**Melnikov threshold for chaos in an electrostatically created double well**

**1. Model and conventions**

A proof mass m moves along a coordinate x. Its suspension exerts the restoring force −k₁x − k₃x³ with k₁, k₃ > 0, and linear damping exerts −γx′. A prime on a function of time denotes the time derivative.

A tuning comb at constant voltage V has the capacitance

C(x) = C₀ + C₂x²/2 − C₄x⁴/4, with C₂ > 0 and C₄ ≥ 0,

over the range of motion considered. At constant voltage the electrostatic force is (V²/2) dC/dx, so the tuning comb exerts

F_t = (V²/2)(C₂x − C₄x³).

Two opposing drive combs have capacitance gradients +g and −g, both independent of x. Their voltages are V_b + v and V_b − v, with v = v_a cos(wt). The net drive force is

(g/2)[(V_b + v)² − (V_b − v)²] = 2gV_b v.

The static forces cancel, and the drive is purely sinusoidal with amplitude F = 2gV_b v_a. Newton's law divided by m reads

x″ + d x′ − b x + c x³ = f cos(wt),  (1)

with

d = γ/m, b = (C₂V²/2 − k₁)/m, c = (k₃ + C₄V²/2)/m, f = F/m.

The condition b > 0 requires V > √(2k₁/C₂). The potential per unit mass, −bx²/2 + cx⁴/4, then has a barrier at x = 0 and two wells at x = ±√(b/c). The angular frequency w, the damping d and the amplitude f are positive.

Damping and drive are weak in the following sense: d = εδ and f = εφ, where b, c, w, δ and φ are fixed and ε is a small positive number. In scaled variables the two perturbation parameters are d/√b and f√c/b^(3/2).

**2. The unperturbed homoclinic orbit**

For ε = 0, with y = x′, the energy per unit mass

H(x, y) = y²/2 − bx²/2 + cx⁴/4  (2)

is conserved. Linearisation at the origin gives x″ = bx, with exponents ±√b, so the origin is a saddle. An orbit that tends to the origin for t → ±∞ has H = 0, hence

y² = x²(b − cx²/2).

On the right-hand loop the turning point, where y = 0 and x > 0, is A = √(2b/c). Try x₀(t) = A sech(√b t). Since (sech u)″ = sech u − 2 sech³u,

x₀″ = b x₀ − (2b/A²) x₀³ = b x₀ − c x₀³.

This is the unperturbed equation, so the homoclinic orbit, with time measured from its turning point, is

x₀(t) = √(2b/c) sech(√b t),
x₀′(t) = −b√(2/c) sech(√b t) tanh(√b t).  (3)

**3. Separation of the perturbed manifolds**

The saddle is hyperbolic. By the implicit function theorem it continues, for small ε, to a periodic orbit of period 2π/w at distance O(ε) from the origin. Its stable manifold consists of solutions that approach it for t → +∞, and its unstable manifold of solutions that approach it for t → −∞. By the invariant manifold theorem both depend smoothly on ε.

Consider the solutions on these manifolds that cross y = 0 near x = A at time t₀. Call their crossing positions xᵘ(t₀) and xˢ(t₀). The unperturbed orbit crosses this line with nonzero acceleration, x₀″(0) = bA − cA³ = −bA, so the crossings persist. The theorem also gives closeness to x₀(t − t₀) within O(ε), uniformly for t ≤ t₀ on the unstable manifold and for t ≥ t₀ on the stable one.

Along any solution of (1),

dH/dt = y(x″ − bx + cx³) = y[−d y + f cos(wt)].  (4)

Integrate (4) on the unstable solution from t₀ − T to t₀, with T = ln(1/ε)/√b. Three estimates are needed.

• At the lower limit x₀ and x₀′ are O(ε), because they decay as exp(−√b T) = ε. The perturbed solution is therefore also O(ε) there. As H is quadratic at leading order near the origin, its value there is O(ε²).

• Replacing y by x₀′(t − t₀) in the integrand changes it by O(ε²), and the integral by O(ε² ln(1/ε)).

• Extending the resulting integral to −∞ adds O(ε²), since the integrand carries a factor ε and the remaining tail of x₀′ integrates to O(ε).

Hence

Hᵘ = ∫ from −∞ to t₀ of x₀′(t − t₀)[−d x₀′(t − t₀) + f cos(wt)] dt + O(ε² ln(1/ε)).

The same steps on the stable solution, from t₀ to t₀ + T, give

Hˢ = −∫ from t₀ to ∞ of the same integrand + O(ε² ln(1/ε)).

Subtract and put s = t − t₀:

Hᵘ − Hˢ = M(t₀) + O(ε² ln(1/ε)),

M(t₀) = ∫ from −∞ to ∞ of x₀′(s){−d x₀′(s) + f cos[w(s + t₀)]} ds.  (5)

This is the Melnikov function, with its factor ε contained in d and f. At the turning point ∂H/∂x = −bA + cA³ = bA > 0. The separation of the crossings is therefore

D(t₀) = xᵘ − xˢ = M(t₀)/(bA) + O(ε²).  (6)

The remainder in (6) has no logarithm: D is smooth in ε and vanishes at ε = 0, and the energy estimate identifies its first-order coefficient. Smoothness also allows (6) to be differentiated with respect to t₀.

**4. The damping integral**

With u = √b s and (3),

∫ x₀′² ds = (2b²/c)(1/√b) ∫ sech²u tanh²u du.

The substitution q = tanh u, dq = sech²u du, turns the last integral into ∫ q² dq from −1 to 1, which is 2/3. Thus

∫ x₀′² ds = 4b^(3/2)/(3c).  (7)

**5. The drive integral**

Expand cos[w(s + t₀)] = cos(ws) cos(wt₀) − sin(ws) sin(wt₀). Since x₀′ is odd, the first term integrates to zero. Integration by parts in the second, with vanishing boundary terms, gives

∫ x₀′(s) cos[w(s + t₀)] ds = w sin(wt₀) ∫ x₀(s) cos(ws) ds.  (8)

The remaining integral follows from

J(ν) = ∫ from −∞ to ∞ of exp(iνu) sech u du, ν > 0.

Integrate exp(iνz)/cosh z counterclockwise around the rectangle with horizontal sides Im z = 0 and Im z = π. The vertical sides contribute nothing as they move to infinity. Because cosh(u + iπ) = −cosh u, and the upper side is traversed backwards, the two horizontal sides give J(ν)[1 + exp(−πν)].

The enclosed pole is z = iπ/2. There the derivative of cosh z is sinh(iπ/2) = i, so the residue is exp(−πν/2)/i. The residue theorem yields

J(ν)[1 + exp(−πν)] = 2π exp(−πν/2),
J(ν) = π sech(πν/2).

The imaginary part of the integrand is odd, so J(ν) is the cosine integral. With u = √b s and ν = w/√b,

∫ x₀(s) cos(ws) ds = √(2b/c)(1/√b) π sech(πw/(2√b)) = π√(2/c) sech(πw/(2√b)).

Insert this and (7) into (5):

M(t₀) = −4d b^(3/2)/(3c) + f πw√(2/c) sech(πw/(2√b)) sin(wt₀).  (9)

**6. The threshold**

The largest value of M occurs at sin(wt₀) = 1. It vanishes when

f πw√(2/c) sech(πw/(2√b)) = 4d b^(3/2)/(3c).

Solving for f and using 4/(3√2) = 2√2/3 gives

**f_c = 2√2 d b^(3/2) cosh(πw/(2√b)) / (3πw√c).**  (10)

For a fixed ratio f/d below f_c/d, M is negative for every t₀. By (6), for sufficiently small ε the unstable manifold then crosses the section inside the stable one, and the two do not meet at this first passage.

For a fixed ratio above f_c/d, M has zeros with 0 < sin(wt₀) < 1. There cos(wt₀) ≠ 0, so dM/dt₀ ≠ 0. By (6) and the implicit function theorem, D has nearby simple zeros for sufficiently small ε, and the manifolds intersect transversely.

At the boundary, the maximum of M over one drive period is nondegenerate and its value increases with f at a nonzero rate. The implicit function theorem therefore places the first tangency at f = f_c[1 + O(ε)]. Equation (10) is the leading-order threshold for first-passage homoclinic intersections.

The Smale–Birkhoff theorem applies to the map that advances the state by one drive period. A transverse homoclinic point of its hyperbolic saddle implies that some iterate of the map has an invariant set on which the motion is equivalent to a shift on symbol sequences. This is the chaos meant here. The theorem does not assert that the set attracts neighbouring motions.

Equation (1) is unchanged under x → −x combined with t → t + π/w. The left-hand loop therefore has the same threshold.

**7. Frequency of the lowest threshold**

At fixed b, c and d, put p = πw/(2√b). Then f_c is proportional to cosh p/p, which diverges for p → 0 and p → ∞. Its logarithmic derivative, tanh p − 1/p, vanishes when

p tanh p = 1.  (11)

The left side increases from zero without bound for p > 0, so there is one root, p = 1.200, and it is the minimum. The threshold is lowest at w = 0.7637 √b.

**8. Numerical illustration: a comb-tuned resonator**

Consider a model resonator with these assumed parameters:

• mass m = 10⁻⁹ kg and damping coefficient γ = 5 × 10⁻⁷ kg/s;
• suspension coefficients k₁ = 2 N/m and k₃ = 2 × 10¹¹ N/m³;
• tuning-comb coefficients C₂ = 0.004 F/m² and C₄ = 10⁸ F/m⁴;
• drive-comb gradient g = 5 × 10⁻⁹ F/m.

The tuning voltage is V = 40 V, the drive bias is V_b = 10 V, and the drive frequency is w/(2π) = 5000 Hz.

The double well appears above √(2k₁/C₂) = 31.6 V, which the tuning voltage exceeds. The net coefficients are

mb = C₂V²/2 − k₁ = 1.20 N/m,
mc = k₃ + C₄V²/2 = 2.80 × 10¹¹ N/m³.

The wells lie at x = ±2.07 µm, and the homoclinic loops turn at x = ±2.93 µm. The capacitance polynomial is assumed to hold over this range. Furthermore,

√b = 3.46 × 10⁴ s⁻¹, d = 500 s⁻¹, w/√b = 0.907.

Equation (10) gives f_c = 26.1 m/s², corresponding to the force amplitude

F_c = m f_c = 26.1 nN.

At this threshold the scaled perturbation parameters are d/√b = 0.0144 and f_c√c/b^(3/2) = 0.0105. Finally, F = 2gV_b v_a gives the critical drive-voltage amplitude

**v_a = F_c/(2gV_b) = 0.261 V.**

At leading order in weak damping and drive, this is the voltage amplitude at which homoclinic tangles first appear in the model resonator.

Compared with tuning voltages of 40 V and 45 V, a tuning voltage of 35 V gives the lowest threshold at the low-frequency end of the plot but the highest at the high-frequency end. The curves show the critical amplitude v_a from (10) against the drive frequency w/(2π), with the drive bias V_b = 10 V and all other resonator parameters held at the values above. Each has its minimum at w = 0.7637 √b, which moves to higher frequency as the tuning voltage increases.

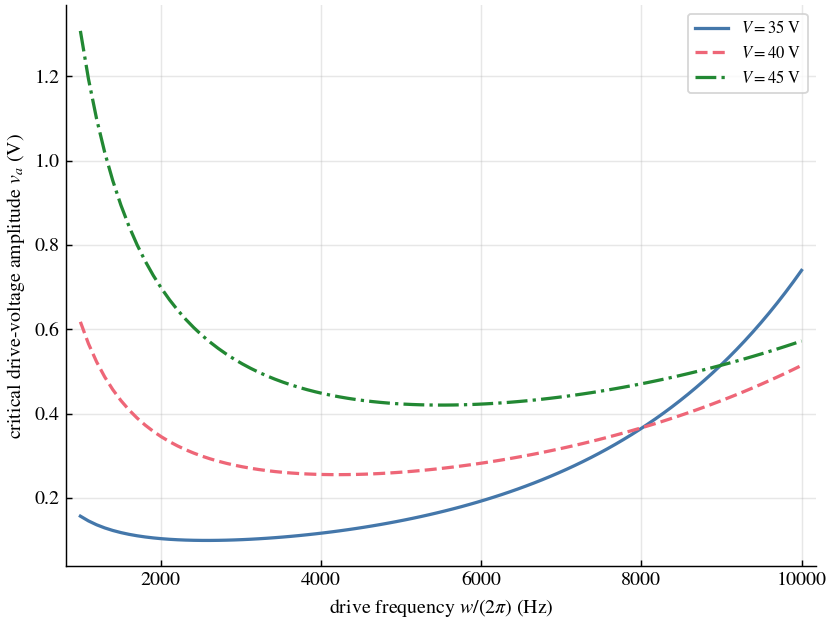

